## Statistical error of a code-density calibration

### Premises and conventions

A single-photon pixel contains a time-to-digital converter that divides a time window of length $T$ into $M\ge 2$ bins. The bin edges are $t_0=0<t_1<\dots<t_M=T$, and bin $k$, with $k=1,\dots,M$, has the width $w_k=t_k-t_{k-1}$. A code-density calibration illuminates the pixel with light that has no fixed phase relative to the window and counts how often each code appears. The derivation rests on three premises.

1. The histogram contains a fixed number $N$ of hits.
2. The arrival times of the hits are statistically independent, and each is uniformly distributed over the window.
3. The edges stay in place during the acquisition, and every hit is counted in the bin that contains its arrival time.

The least significant bit (LSB) is the mean bin width, $q=T/M$. Differential nonlinearity (DNL) and integral nonlinearity (INL) are expressed in LSB and defined by

$$
D_k=\frac{w_k}{q}-1,\qquad I_k=\frac{t_k-kq}{q}.
$$

The INL thus refers to bin edges and is defined for $k=0,\dots,M$. Its reference line runs through the first and the last edge, so that $I_0=I_M=0$. This is the fixed-endpoint convention. Since $t_k$ is the sum of the first $k$ widths,

$$
I_k=\sum_{j=1}^{k}D_j .
$$

By premise 2, a hit falls into bin $k$ with probability $p_k$ and arrives before edge $t_k$ with probability $P_k$, where

$$
p_k=\frac{w_k}{T}=\frac{1+D_k}{M},\qquad
P_k=\frac{t_k}{T}=\frac{k+I_k}{M}.
$$

### Estimators

Let $n_k$ be the number of hits in bin $k$ and $S_k=n_1+\dots+n_k$ the cumulative count, with $S_0=0$. Solving the last two relations for the nonlinearities gives $D_k=Mp_k-1$ and $I_k=MP_k-k$. The calibration replaces the unknown probabilities by observed fractions:

$$
\hat D_k=\frac{M n_k}{N}-1,\qquad
\hat I_k=\frac{M S_k}{N}-k=\sum_{j=1}^{k}\hat D_j .
$$

Because $S_M=N$, the estimate satisfies $\hat I_0=\hat I_M=0$ for every possible histogram. The endpoints carry no statistical error.

### Moments of the counts

Let $X_{ik}$ equal 1 if hit $i$ falls into bin $k$, and 0 otherwise. Its mean is $p_k$. Since $X_{ik}^2=X_{ik}$, its variance is

$$
\operatorname{Var}X_{ik}=p_k-p_k^2=p_k(1-p_k).
$$

One hit cannot fall into two different bins. For $j\ne k$ the product $X_{ij}X_{ik}$ is therefore zero, and

$$
\operatorname{Cov}(X_{ij},X_{ik})=0-p_jp_k=-p_jp_k .
$$

The count $n_k$ is the sum of $X_{ik}$ over $N$ independent hits. Covariances between different hits vanish, so the contributions of the individual hits add:

$$
\operatorname{E}n_k=Np_k,\qquad
\operatorname{Var}n_k=Np_k(1-p_k),\qquad
\operatorname{Cov}(n_j,n_k)=-Np_jp_k\quad(j\neq k).
$$

The cumulative counts are treated in the same way. Let $Y_{ik}$ equal 1 if hit $i$ arrives before $t_k$, and 0 otherwise. For $k\le l$, a hit that arrives before $t_k$ also arrives before $t_l$. Hence $Y_{ik}Y_{il}=Y_{ik}$, and the covariance for one hit is $P_k-P_kP_l$. Summation over the hits yields

$$
\operatorname{E}S_k=NP_k,\qquad
\operatorname{Cov}(S_k,S_l)=NP_k(1-P_l)\quad(k\le l).
$$

### Error of the differential nonlinearity

The mean of the DNL estimator is $\operatorname{E}\hat D_k=Mp_k-1=D_k$, so the estimator is unbiased. Its variance follows from that of $n_k$, multiplied by the square of the factor $M/N$:

$$
\operatorname{Var}\hat D_k=\frac{M^2}{N^2}\,Np_k(1-p_k)=\frac{M^2p_k(1-p_k)}{N}.
$$

For equal bins, $p_k=1/M$. Then

$$
\operatorname{Var}\hat D_k=\frac{M^2}{N}\,\frac1M\left(1-\frac1M\right)=\frac{M-1}{N},
$$

and the standard deviation is

$$
\boxed{\;\sigma_D=\sqrt{\frac{M-1}{N}}\ \text{LSB}\;}
$$

for every code. The term $-1$ comes from the fixed total: the factor $1-p_k$ accounts for the fact that the $M$ counts must add up to $N$.

### Error of the integral nonlinearity

The INL estimator is also unbiased, since $\operatorname{E}\hat I_k=MP_k-k=I_k$. Setting $l=k$ in the covariance of the cumulative counts gives

$$
\operatorname{Var}\hat I_k=\frac{M^2}{N^2}\,NP_k(1-P_k)=\frac{M^2P_k(1-P_k)}{N}.
$$

For equal bins, $P_k=k/M$, and therefore

$$
\operatorname{Var}\hat I_k=\frac{k(M-k)}{N},\qquad
\sigma_I(k)=\sqrt{\frac{k(M-k)}{N}}\ \text{LSB}.
$$

The variance vanishes at $k=0$ and $k=M$, as the fixed endpoints require. Completing the square locates its maximum:

$$
k(M-k)=\frac{M^2}{4}-\left(k-\frac M2\right)^2 .
$$

The right-hand side is largest for the integer $k$ closest to $M/2$. For even $M$ this is the middle edge, $k=M/2$, where

$$
\boxed{\;\sigma_{I,\max}=\frac{M}{2\sqrt N}\ \text{LSB}\;}
$$

For odd $M$ the two edges $k=(M\pm1)/2$ share the maximum. The squared distance from $M/2$ is then $1/4$, and the largest standard deviation is $\sqrt{M^2-1}/(2\sqrt N)$ LSB.

The value $M/(2\sqrt N)$ also bounds the pointwise error of a converter with unequal bins. The product $P_k(1-P_k)=\tfrac14-(P_k-\tfrac12)^2$ never exceeds $1/4$, whatever the edge positions are. Hence $\operatorname{Var}\hat I_k\le M^2/(4N)$ for every edge of every converter that satisfies the premises.

### The same result from correlated DNL errors

The INL error is an accumulated DNL error, and the accumulation must include the correlations between bins. For equal bins and $j\ne k$,

$$
\operatorname{Cov}(\hat D_j,\hat D_k)=\frac{M^2}{N^2}\left(-\frac{N}{M^2}\right)=-\frac1N .
$$

The sum of $k$ DNL estimates contains $k$ variances and $k(k-1)$ ordered pairs of different bins. Thus

$$
\operatorname{Var}\hat I_k=k\,\frac{M-1}{N}-\frac{k(k-1)}{N}=\frac{k(M-k)}{N},
$$

in agreement with the result from the cumulative counts.

If the covariances were dropped, the variance would be $k(M-1)/N$. It would grow up to the last edge and reach $M(M-1)/N$ there, in contradiction to $\hat I_M=0$. At mid-range it would be $M(M-1)/(2N)$ in place of $M^2/(4N)$, which is too large by the factor $2(M-1)/M$. The negative correlations turn the accumulation of errors into a curve that is tied down at both ends.

How much do the correlations between bins change the INL error along the window? The plot shows the standard deviation of $\hat I_k$ with and without the covariances, for $M=$ 256 equal bins and $N=$ 1000000 hits. The two curves nearly coincide at the first few edges and then separate: the full result peaks at 0.128 LSB at mid-range and returns to zero, whereas the other keeps rising to 0.255 LSB at the last edge.

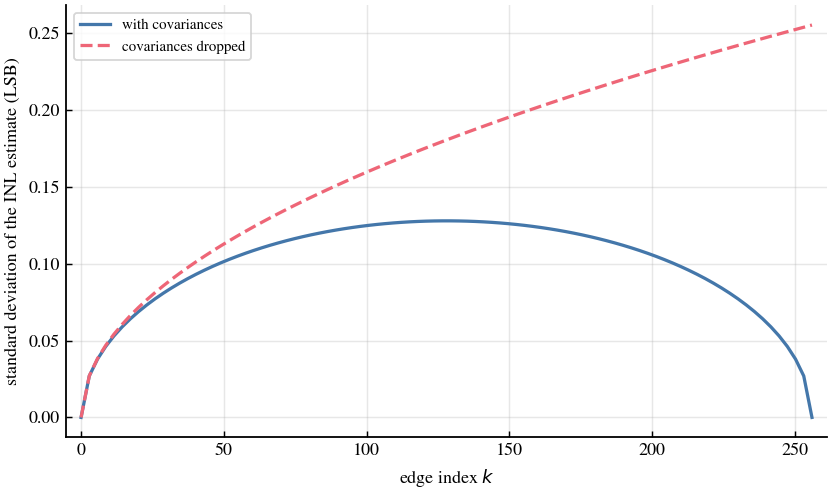

### Error of a calibrated time interval

A calibration table assigns to edge $k$ the time $\hat t_k=TS_k/N$. Its error in LSB is

$$
\frac{\hat t_k-t_k}{q}=M\left(\frac{S_k}{N}-P_k\right)=\hat I_k-I_k ,
$$

so the INL error is the error of the calibrated edge position. A time difference between two edges $k<l$ has the error $(\hat I_l-I_l)-(\hat I_k-I_k)$. For equal bins, the covariance of the cumulative counts gives

$$
\operatorname{Cov}(\hat I_k,\hat I_l)=\frac{M^2}{N}\,\frac kM\left(1-\frac lM\right)=\frac{k(M-l)}{N}.
$$

The variance of the difference is

$$
\operatorname{Var}(\hat I_l-\hat I_k)=\frac{k(M-k)+l(M-l)-2k(M-l)}{N}.
$$

With $r=l-k$, the numerator becomes $rM-r^2$, and

$$
\operatorname{Var}(\hat I_l-\hat I_k)=\frac{r(M-r)}{N}.
$$

The error depends on the number $r$ of bins between the edges and not on their position in the window. For $r=1$ the expression reduces to $(M-1)/N$, the variance of a single DNL estimate. For $r=M$ it vanishes, because the length of the full window is prescribed.

### Largest error along the curve

The standard deviation $\sigma_{I,\max}$ describes one edge, chosen before the measurement. The quantity to be bounded here is the largest estimation error over all edges of one histogram, $\max_k|\hat I_k-I_k|$. The bound follows from the Dvoretzky–Kiefer–Wolfowitz inequality with Massart's constant. Let $F_N(t)$ be the fraction of $N$ independent, identically distributed arrival times that do not exceed $t$, and let $F(t)$ be their distribution function. For every $\varepsilon>0$,

$$
\Pr\left(\sup_t|F_N(t)-F(t)|>\varepsilon\right)\le 2e^{-2N\varepsilon^2}.
$$

Premise 2 supplies the conditions of the inequality. At the edges, $F(t_k)=P_k$. Moreover, $F_N(t_k)=S_k/N$ with probability one, since a hit lands exactly on an edge with probability zero. The INL error is $M$ times the difference of these two quantities, and the maximum over the edges cannot exceed the supremum over all times. With $\varepsilon=x/M$,

$$
\Pr\left(\max_k|\hat I_k-I_k|>x\right)\le 2\exp\left(-\frac{2Nx^2}{M^2}\right).
$$

Setting the right-hand side equal to a chosen risk $\delta$, with $0<\delta<1$, and solving for $x$ gives

$$
x_\delta=M\sqrt{\frac{\ln(2/\delta)}{2N}} .
$$

With probability at least $1-\delta$, the entire estimated INL curve lies within $x_\delta$ LSB of the true curve. The bound holds for equal and unequal bins, because the bin widths did not enter it.

### Removing the statistical part from the rms nonlinearity

The squares of the DNL estimates contain both the true nonlinearity and the counting noise. Define the true and the estimated mean squares by

$$
D_{\rm rms}^2=\frac1M\sum_{k=1}^{M}D_k^2,\qquad
\hat Q=\frac1M\sum_{k=1}^{M}\hat D_k^2 .
$$

The expectation of a square is the squared mean plus the variance. Therefore

$$
\operatorname{E}\hat Q=D_{\rm rms}^2+\frac{M}{N}\sum_{k=1}^{M}p_k(1-p_k)
=D_{\rm rms}^2+\frac MN\left(1-\sum_{k=1}^{M}p_k^2\right).
$$

The true DNL values add up to $I_M=0$. Inserting $p_k=(1+D_k)/M$ thus leaves

$$
\sum_{k=1}^{M}p_k^2=\frac{1}{M^2}\sum_{k=1}^{M}(1+2D_k+D_k^2)=\frac{1+D_{\rm rms}^2}{M},
$$

and the expectation becomes

$$
\operatorname{E}\hat Q=\left(1-\frac1N\right)D_{\rm rms}^2+\frac{M-1}{N}.
$$

A converter with equal bins has $D_{\rm rms}=0$, yet its histogram shows the mean square $(M-1)/N$ on average. For $N\ge2$, solving for the true mean square gives the unbiased estimator

$$
\widehat{D_{\rm rms}^2}=\frac{N\hat Q-(M-1)}{N-1}.
$$

An individual histogram can make this estimator negative. For example, equal counts in all bins give $\hat Q=0$. The absence of bias concerns the average over repeated calibrations.

### Number of hits for a required accuracy

For even $M$ and equal bins, the requirement that no edge have a standard deviation above $s$ LSB reads $M/(2\sqrt N)\le s$. Squaring and solving for $N$ gives

$$
N\ge\frac{M^2}{4s^2}.
$$

The corresponding requirement on the DNL is $N\ge(M-1)/s^2$. At the same $s$, the INL requirement is larger by the factor $M^2/[4(M-1)]$. This factor is at least 1, because $M^2-4(M-1)=(M-2)^2\ge0$. The INL therefore sets the length of the calibration when both quantities must meet the same limit.

### Numerical illustration

An in-pixel converter with $M=$ 256 equal bins is calibrated with $N=$ 1000000 uniform hits. Each bin receives 3906.25 hits on average. The standard deviation of each DNL estimate is

$$
\sigma_D=\sqrt{\frac{M-1}{N}}=0.0160\ \text{LSB}.
$$

The pointwise INL error is largest at the edge $k=M/2=$ 128, where

$$
\sigma_{I,\max}=\frac{M}{2\sqrt N}=0.128\ \text{LSB}.
$$

It exceeds the DNL error by a factor of 8.02. For a risk of $\delta=$ 0.05, the bound on the largest error along the whole INL curve is $x_\delta=$ 0.348 LSB. Reducing the mid-range standard deviation to 0.05 LSB requires 6.5536 × 10⁶ hits.